\section{Mixing angle, derivative coupling and diagonal correction in the linear vibronic coupling model}

\subsection{Premises and the diabatic Hamiltonian}

Consider a molecule with $M+1$ vibrational modes, described by the mass-weighted normal coordinates $q_i$ of a harmonic reference potential with angular frequencies $\omega_i>0$. Translation and rotation are left out. With the dimensionless coordinates $Q_i=(\omega_i/\hbar)^{1/2}q_i$ and the vibrational quanta $\varepsilon_i=\hbar\omega_i$, the nuclear kinetic energy and the reference potential are
\begin{equation}
T=-\sum_i\frac{\varepsilon_i}{2}\,\partial_i^2,\qquad
V_0=\sum_i\frac{\varepsilon_i}{2}\,Q_i^2,
\label{eq:lvc-TV}
\end{equation}
where $\partial_i=\partial/\partial Q_i$. Gradients, lengths and angles refer to the Euclidean space of the $Q_i$. The model rests on three premises.

\begin{enumerate}
\item The electronic space is spanned by two real orthonormal states $|1\rangle$ and $|2\rangle$ that do not depend on $\mathbf Q$. They form the diabatic basis, in which $T$ acts on the nuclear amplitudes and leaves the basis states unchanged.
\item In this basis the electronic Hamiltonian, including the nuclear repulsion, is a real symmetric matrix $W(\mathbf Q)$. It equals $V_0$ times the unit matrix plus terms of zeroth and first order in the coordinates.
\item The molecule has a twofold symmetry operation under which $|1\rangle$ and $|2\rangle$ have opposite parities $p_1=-p_2=\pm1$. One coordinate, the coupling mode $Q_u$, is odd under it. The other $M$ coordinates, the tuning modes $Q_t$, are even.
\end{enumerate}

The index $t$ runs over the tuning modes and the index $i$ over all modes. Invariance of the Hamiltonian under the symmetry operation requires
\begin{equation}
W_{nm}(Q_t,-Q_u)=p_np_m\,W_{nm}(Q_t,Q_u).
\end{equation}
The diagonal elements are therefore even in $Q_u$ and have no term linear in it. The off-diagonal element is odd in $Q_u$, so it has neither a constant term nor a term linear in a tuning mode. The second premise then leaves
\begin{equation}
W_{nn}=V_0+E_n+\sum_t\kappa_t^{(n)}Q_t,\qquad W_{12}=\lambda Q_u ,
\end{equation}
with constant energies $E_n$, $\kappa_t^{(n)}$ and $\lambda$. Define the half differences $\Delta=(E_2-E_1)/2$ and $\delta_t=(\kappa_t^{(2)}-\kappa_t^{(1)})/2$, and the mean potential $\bar V=(W_{11}+W_{22})/2$. Then
\begin{equation}
W=\bar V\,\mathbf 1+\begin{pmatrix}-d&c\\ c&d\end{pmatrix},\qquad
d=\Delta+\sum_t\delta_tQ_t,\qquad c=\lambda Q_u .
\label{eq:lvc-W}
\end{equation}
Thus $2d$ is the diabatic gap $W_{22}-W_{11}$. Let $\boldsymbol\delta$ be the vector with components $\delta_t$ along the tuning modes and zero along $Q_u$, and let $\mathbf e_u$ be the unit vector along $Q_u$. The gradients
\begin{equation}
\nabla d=\boldsymbol\delta,\qquad \nabla c=\lambda\,\mathbf e_u
\label{eq:lvc-grads}
\end{equation}
are constant and mutually orthogonal. We assume $\boldsymbol\delta\neq\mathbf 0$ and $\lambda\neq0$; the plane spanned by the two vectors is called the branching plane.

\subsection{Adiabatic states and the mixing angle}

The traceless matrix in Eq.~(\ref{eq:lvc-W}) has determinant $-(d^2+c^2)$, so the eigenvalues of $W$, the adiabatic potentials, are
\begin{equation}
V_\pm=\bar V\pm\rho,\qquad \rho=\sqrt{d^2+c^2}.
\label{eq:lvc-Vpm}
\end{equation}
They coincide where $d=0$ and $Q_u=0$. These two independent linear conditions define a flat set of dimension $M-1$, the seam. Since $d$ and $c$ are linear in the displacement from a point of the seam, the gap $2\rho$ grows linearly along each ray in the branching plane: the intersection is conical.

Away from the seam, define the mixing angle $\theta$ by
\begin{equation}
d=\rho\cos2\theta,\qquad c=\rho\sin2\theta ,
\label{eq:lvc-polar}
\end{equation}
so that $2\theta$ is the polar angle in the $(d,c)$ plane. For $d\neq0$ this gives
\begin{equation}
\tan2\theta=\frac{\lambda Q_u}{d}=\frac{\lambda Q_u}{\Delta+\sum_t\delta_tQ_t}.
\label{eq:lvc-tan}
\end{equation}
The addition theorems for sine and cosine yield
\begin{equation}
\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}U
=U\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad
U=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}.
\end{equation}
The columns of the orthogonal matrix $U$ are therefore the eigenvectors belonging to $V_-$ and $V_+$:
\begin{equation}
|-\rangle=\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,\qquad
|+\rangle=\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .
\label{eq:lvc-states}
\end{equation}
Equation~(\ref{eq:lvc-polar}) fixes $\theta$ modulo $\pi$, and a shift by $\pi$ reverses the signs of both states. Equation~(\ref{eq:lvc-tan}) by itself would also admit a shift by $\pi/2$, which exchanges the two states up to a sign. We therefore take Eq.~(\ref{eq:lvc-polar}) as the definition and continue $\theta$ smoothly along any path that avoids the seam.

\subsection{The derivative coupling}

By the first premise, the adiabatic states depend on the coordinates through $\theta$ alone. Differentiating Eq.~(\ref{eq:lvc-states}) gives
\begin{equation}
\nabla|+\rangle=(\nabla\theta)\,|-\rangle,\qquad
\nabla|-\rangle=-(\nabla\theta)\,|+\rangle .
\label{eq:lvc-dstates}
\end{equation}
The diagonal elements $\langle\pm|\nabla|\pm\rangle$ vanish, and the derivative coupling, defined with the lower state on the left, is
\begin{equation}
\mathbf F\equiv\langle-|\nabla|+\rangle=-\langle+|\nabla|-\rangle=\nabla\theta .
\end{equation}
To evaluate it, differentiate Eq.~(\ref{eq:lvc-polar}):
\begin{equation}
\nabla d=\cos2\theta\,\nabla\rho-2c\,\nabla\theta,\qquad
\nabla c=\sin2\theta\,\nabla\rho+2d\,\nabla\theta .
\end{equation}
Multiply the second relation by $d$ and subtract $c$ times the first. The terms in $\nabla\rho$ cancel because $d\sin2\theta=c\cos2\theta$, leaving $d\,\nabla c-c\,\nabla d=2\rho^2\nabla\theta$. With Eq.~(\ref{eq:lvc-grads}),
\begin{equation}
\mathbf F=\nabla\theta=
\frac{d\,\lambda\,\mathbf e_u-\lambda Q_u\,\boldsymbol\delta}{2\,(d^2+\lambda^2Q_u^2)} .
\label{eq:lvc-F}
\end{equation}
The coupling lies in the branching plane, whatever the number of modes, and is independent of the mean potential $\bar V$.

The same result follows from the eigenvalue equation. Differentiating $W|+\rangle=V_+|+\rangle$ and projecting on $\langle-|$ gives the off-diagonal Hellmann--Feynman relation
\begin{equation}
\mathbf F=\frac{\langle-|(\nabla W)|+\rangle}{V_+-V_-}
=\frac{\lambda\cos2\theta\,\mathbf e_u-\sin2\theta\,\boldsymbol\delta}{2\rho},
\end{equation}
where the matrix element has been evaluated with Eqs.~(\ref{eq:lvc-W}) and (\ref{eq:lvc-states}). Substituting $\cos2\theta=d/\rho$ and $\sin2\theta=c/\rho$ recovers Eq.~(\ref{eq:lvc-F}). The length of the numerator lies between the smaller and the larger of $|\lambda|$ and $|\boldsymbol\delta|$, so $|\mathbf F|$ diverges as the inverse gap when the seam is approached.

\subsection{The Lorentzian along a tuning path}

A tuning path is a straight line $\mathbf Q(s)=\mathbf Q^{(0)}+s\,\mathbf n$ at fixed $Q_u\neq0$, where the unit vector $\mathbf n$ is orthogonal to $\mathbf e_u$ and $\delta_n=\mathbf n\cdot\boldsymbol\delta\neq0$. On it $c$ is constant and $d=\delta_n(s-s_0)$, where $s_0$ is the point at which the diabatic potentials cross. Introduce a width, a reduced position and a sign,
\begin{equation}
\Gamma=\left|\frac{\lambda Q_u}{\delta_n}\right|,\qquad
\xi=\frac{s-s_0}{\Gamma},\qquad
\sigma=\mathrm{sgn}(\lambda Q_u\delta_n).
\label{eq:lvc-width}
\end{equation}
Then $d=\sigma c\,\xi$, and the adiabatic gap is
\begin{equation}
V_+-V_-=2|c|\sqrt{1+\xi^2},
\label{eq:lvc-gap}
\end{equation}
with its minimum $2|\lambda Q_u|$ at $s_0$. The component of Eq.~(\ref{eq:lvc-F}) along the path is
\begin{equation}
F_s=\mathbf n\cdot\mathbf F=-\frac{c\,\delta_n}{2c^2(1+\xi^2)}
=-\frac{\sigma}{2}\,\frac{\Gamma}{(s-s_0)^2+\Gamma^2}.
\label{eq:lvc-lorentz}
\end{equation}
This is a Lorentzian centred at $s_0$, with half width at half maximum $\Gamma$ and peak magnitude $1/(2\Gamma)$. Because $F_s=\mathrm d\theta/\mathrm ds$, integration gives
\begin{equation}
\theta(s)=\theta(s_0)-\frac{\sigma}{2}\arctan\xi,\qquad
\int_{-\infty}^{\infty}F_s\,\mathrm ds=-\sigma\,\frac{\pi}{2}.
\label{eq:lvc-area}
\end{equation}
The area has magnitude $\pi/2$ for all admitted values of the parameters, and half of it lies in the interval $|s-s_0|\le\Gamma$. By Eq.~(\ref{eq:lvc-states}), this rotation through $\pi/2$ means that each adiabatic state starts as one diabatic state and ends as the other, up to a sign. As $|Q_u|$ is reduced, the peak narrows in proportion to $|Q_u|$ and grows in proportion to $1/|Q_u|$ at constant area.

On the same path the component along the coupling mode is
\begin{equation}
F_u=\frac{\lambda d}{2\rho^2}=\frac{\sigma}{2Q_u}\,\frac{\xi}{1+\xi^2}.
\label{eq:lvc-Fu}
\end{equation}
It is odd in $\xi$, vanishes where the gap is smallest, and reaches its largest magnitude, $1/(4|Q_u|)$, at $\xi=\pm1$.

The fixed area is tied to the behaviour of the states around the seam. If the image of a closed path in the $(d,c)$ plane winds $m$ times counterclockwise around the origin, the polar angle $2\theta$ increases by $2\pi m$, so that
\begin{equation}
\oint\mathbf F\cdot\mathrm d\mathbf Q=m\pi .
\end{equation}
Both adiabatic states return multiplied by $(-1)^m$, which is the geometric phase of the intersection. For a counterclockwise rectangle with corners $(\pm L,\pm|c|)$, each side at fixed $d$ contributes $\arctan(|c|/L)$, which tends to zero as $L\to\infty$. The total $\pi$ is then made up of the two Lorentzians at $Q_u$ and $-Q_u$, traversed in opposite directions, each contributing $\pi/2$.

\subsection{The nuclear equations and the diagonal correction}

Let $\Psi$ be the column of the two diabatic nuclear amplitudes, which obeys $(T+W)\Psi=E\Psi$. The adiabatic amplitudes $\chi=(\chi_-,\chi_+)^{\mathsf T}$ are defined by $\Psi=U\chi$. In matrix form Eq.~(\ref{eq:lvc-dstates}) reads
\begin{equation}
U^{\mathsf T}\partial_iU=F_iJ,\qquad
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad J^2=-\mathbf 1 ,
\end{equation}
and the product rule gives
\begin{equation}
\partial_i(U\chi)=U\,(\partial_i+F_iJ)\chi .
\label{eq:lvc-cov}
\end{equation}
Applying this rule twice and using $J^2=-\mathbf 1$, we find
\begin{equation}
U^{\mathsf T}\partial_i^2(U\chi)
=\left[\partial_i^2-F_i^2+J\bigl(2F_i\partial_i+(\partial_iF_i)\bigr)\right]\chi .
\end{equation}
Multiply by $-\varepsilon_i/2$, sum over the modes and add $U^{\mathsf T}WU=\mathrm{diag}(V_-,V_+)$. The Schr\"odinger equation becomes
\begin{equation}
\begin{aligned}
(T+V_-+D-E)\,\chi_-&=\Lambda\,\chi_+,\\
(T+V_++D-E)\,\chi_+&=-\Lambda\,\chi_-,
\end{aligned}
\label{eq:lvc-coupled}
\end{equation}
with
\begin{equation}
\Lambda=\sum_i\frac{\varepsilon_i}{2}\bigl(2F_i\partial_i+(\partial_iF_i)\bigr),\qquad
D=\sum_i\frac{\hbar\omega_i}{2}\left(\frac{\partial\theta}{\partial Q_i}\right)^2 .
\label{eq:lvc-Ddef}
\end{equation}
The operator $\Lambda$ couples the two surfaces. The function $D$ is the diagonal correction: it adds to the potential, is non-negative, and is the same for both states. Dropping $\Lambda$ defines the adiabatic approximation, with potentials $V_\pm+D$; dropping $D$ as well defines the Born--Oppenheimer approximation.

Equation~(\ref{eq:lvc-F}) has the components $F_t=-c\,\delta_t/(2\rho^2)$ and $F_u=\lambda d/(2\rho^2)$. In terms of the two positive constants
\begin{equation}
A=\sum_t\varepsilon_t\delta_t^2,\qquad B=\varepsilon_u\lambda^2 ,
\end{equation}
the correction is therefore
\begin{equation}
D=\frac{A\,c^2+B\,d^2}{8\,(d^2+c^2)^2}
=\frac{A\sin^2(2\theta)+B\cos^2(2\theta)}{8\rho^2}.
\label{eq:lvc-D}
\end{equation}
The term in $A$ comes from the kinetic energy of the tuning modes and the term in $B$ from that of the coupling mode.

On a tuning path, where $d^2=c^2\xi^2$, Eq.~(\ref{eq:lvc-D}) reduces to
\begin{equation}
D(\xi)=\frac{A+B\xi^2}{8c^2\,(1+\xi^2)^2},\qquad D(0)=\frac{A}{8\lambda^2Q_u^2}.
\label{eq:lvc-Dpath}
\end{equation}
Its derivative with respect to $\xi^2$ is $[B(1-\xi^2)/2-A]/[4c^2(1+\xi^2)^3]$. For $A\ge B/2$ the correction has a single maximum, at $\xi=0$. For $A<B/2$ that point is a local minimum, flanked by two maxima at $\pm\xi_{\max}$, with
\begin{equation}
\xi_{\max}=\sqrt{1-\frac{A}{B/2}},\qquad
D_{\max}=\frac{(B/2)^2}{8c^2\,(B-A)} .
\label{eq:lvc-Dmax}
\end{equation}

\subsection{The divergence at the seam}

Because $\boldsymbol\delta$ and $\mathbf e_u$ are orthogonal, $x=d/|\boldsymbol\delta|$ and $y=Q_u$ are Cartesian coordinates in the branching plane. Write $x=r\cos\varphi$ and $y=r\sin\varphi$, so that $r$ is the distance from the seam. Substitution in Eq.~(\ref{eq:lvc-D}) gives
\begin{equation}
D=\frac{g(\varphi)}{r^2},\qquad
g(\varphi)=\frac{A\lambda^2\sin^2\varphi+B|\boldsymbol\delta|^2\cos^2\varphi}
{8\,\bigl(|\boldsymbol\delta|^2\cos^2\varphi+\lambda^2\sin^2\varphi\bigr)^2}.
\label{eq:lvc-r2}
\end{equation}
The numerator and the denominator of $g$ are positive at every angle. Hence $D$ diverges as the inverse square of the distance along every direction of approach in the branching plane. For a single tuning mode with $|\delta_t|=|\lambda|$ and $\varepsilon_t=\varepsilon_u=\varepsilon$, the angular dependence drops out and $D=\varepsilon/(8r^2)$.

This singularity is not integrable. The area element is $\mathrm dx\,\mathrm dy=\rho\,\mathrm d\rho\,\mathrm d(2\theta)/(|\boldsymbol\delta||\lambda|)$, and $\sin^2(2\theta)$ and $\cos^2(2\theta)$ each integrate to $\pi$ over a full turn of $2\theta$. Integrating Eq.~(\ref{eq:lvc-D}) over the ring $\rho_1<\rho<\rho_2$ thus yields
\begin{equation}
\iint D\,\mathrm dx\,\mathrm dy=\frac{\pi\,(A+B)}{8\,|\boldsymbol\delta||\lambda|}\,\ln\frac{\rho_2}{\rho_1},
\end{equation}
which grows without bound as $\rho_1\to0$. The expectation value of $D$ is consequently infinite for a nuclear density that is continuous and nonzero at a point of the seam.

The complete kinetic energy density is nevertheless finite for a smooth $\Psi$, since Eq.~(\ref{eq:lvc-cov}) and the orthogonality of $U$ give $|(\partial_i+F_iJ)\chi|^2=|\partial_i\Psi|^2$. To exhibit the cancellation, take $\Psi=(f,0)^{\mathsf T}$ with $f$ real and smooth, for which $\chi=f\,(\cos\theta,\sin\theta)^{\mathsf T}$. The three parts of the square are
\begin{equation}
\begin{aligned}
|\partial_i\chi|^2&=(\partial_if)^2+f^2F_i^2,\\
F_i^2\,|J\chi|^2&=f^2F_i^2,\\
2F_i\,(\partial_i\chi)^{\mathsf T}J\chi&=-2f^2F_i^2 .
\end{aligned}
\end{equation}
The second line produces the diagonal correction and the third the coupling between the surfaces. The singular terms cancel in the sum, which is $(\partial_if)^2$. The divergence of $D$ thus belongs to the adiabatic representation, and for this state it is left uncompensated if $\Lambda$ is dropped.

Equations~(\ref{eq:lvc-F}), (\ref{eq:lvc-coupled}) and (\ref{eq:lvc-D}) hold at every point off the seam under the three premises: two coordinate-independent diabatic states, linear coupling on a common harmonic potential, and the stated symmetry.

\subsection{Numerical illustration: a two-mode model of the pyrazine type}

Take a model molecule with one tuning mode, labelled $6a$, and one coupling mode, labelled $10a$. Its parameters are all assumed: $\varepsilon_{6a}=0.075$~eV, $\varepsilon_{10a}=0.12$~eV, $\Delta=0.45$~eV, $\delta_{6a}=0.11$~eV and $\lambda=0.2$~eV. The results below are those of this model and are not data for pyrazine itself.

We follow the path $s=Q_{6a}$ with $Q_{10a}$ held at its zero-point amplitude, defined as the root-mean-square displacement in the ground state of the reference oscillator of Eq.~(\ref{eq:lvc-TV}). The density of that state is $\pi^{-1/2}\exp(-Q_{10a}^2)$, whose second moment is $1/2$. Hence $Q_{10a}=1/\sqrt2$, $c=0.141$~eV and $\sigma=+1$, and we choose the branch with $\theta(s_0)=\pi/4$.

The diabatic potentials cross at $s_0=-\Delta/\delta_{6a}=-4.09$, where the adiabatic gap has its minimum of $0.283$~eV. By Eqs.~(\ref{eq:lvc-width}) and (\ref{eq:lvc-lorentz}), the coupling $F_{6a}$ is a negative Lorentzian of half width $\Gamma=1.29$ and peak magnitude $0.389$, with area $-\pi/2$. Equations~(\ref{eq:lvc-gap})--(\ref{eq:lvc-Fu}) and (\ref{eq:lvc-Dpath}) give the following values at the centre, at the two half-maximum points and, in the last row, at $Q_{6a}=0$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\xi$ & $Q_{6a}$ & $V_+-V_-$ (eV) & $\theta$ (degrees) & $F_{6a}$ & $F_{10a}$ & $D$ (meV)\\
\hline
$-1$ & $-5.38$ & $0.400$ & $67.5$ & $-0.194$ & $-0.354$ & $8.92$\\
$0$ & $-4.09$ & $0.283$ & $45.0$ & $-0.389$ & $0$ & $5.67$\\
$1$ & $-2.81$ & $0.400$ & $22.5$ & $-0.194$ & $0.354$ & $8.92$\\
$3.18$ & $0$ & $0.943$ & $8.7$ & $-0.0350$ & $0.202$ & $2.50$\\
\hline
\end{tabular}
\end{center}

The ratio $B/A=5.29$ satisfies the condition $A<B/2$, so the diagonal correction has a local minimum where $|F_{6a}|$ peaks. By Eq.~(\ref{eq:lvc-Dmax}) its maxima lie at $\xi=\pm0.789$, that is, at $Q_{6a}=-5.10$ and $Q_{6a}=-3.08$. Their height is $9.25$~meV, or $3.3$\,\% of the minimum gap.

Two maxima with a dip between them appear when $D$ is plotted, together with its two terms, along $Q_{6a}$ at fixed $Q_{10a}=1/\sqrt2$. The term in $A$, from the tuning mode, has a single peak at $s_0=-4.09$ and supplies the whole $5.67$~meV there. The term in $B$, from the coupling mode, vanishes at $s_0$ and peaks at $\xi=\pm1$; it produces the double maximum and dominates the wings.

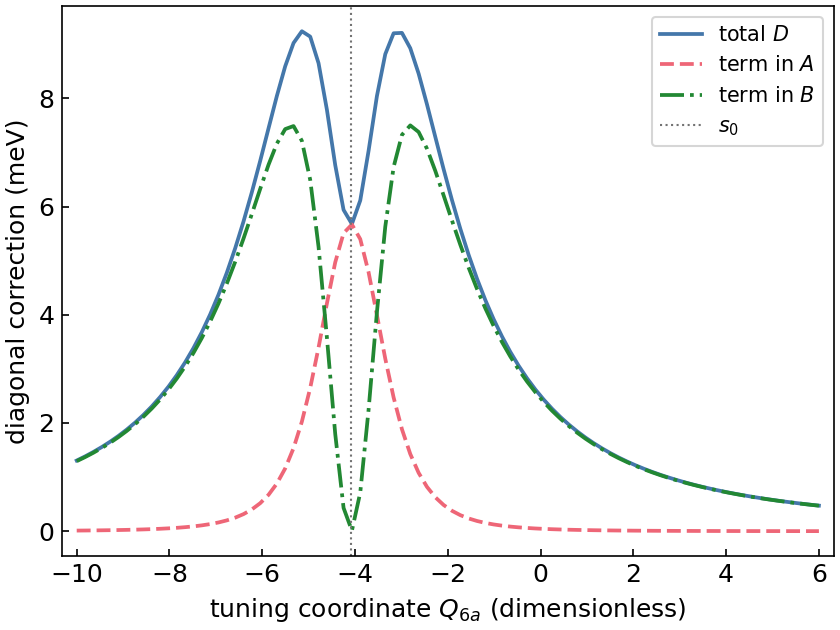

At $Q_{6a}=s_0$ the distance from the intersection is $|Q_{10a}|$. As this distance shrinks, the gap $2|\lambda Q_{10a}|$ closes linearly while the correction $A/(8\lambda^2Q_{10a}^2)$ grows as the inverse square. The two are equal at $|Q_{10a}|=(A/2)^{1/3}/(2|\lambda|)=0.192$, which is $0.27$ times the zero-point amplitude. There both are $76.8$~meV, and closer to the intersection along this line the diagonal correction exceeds the gap.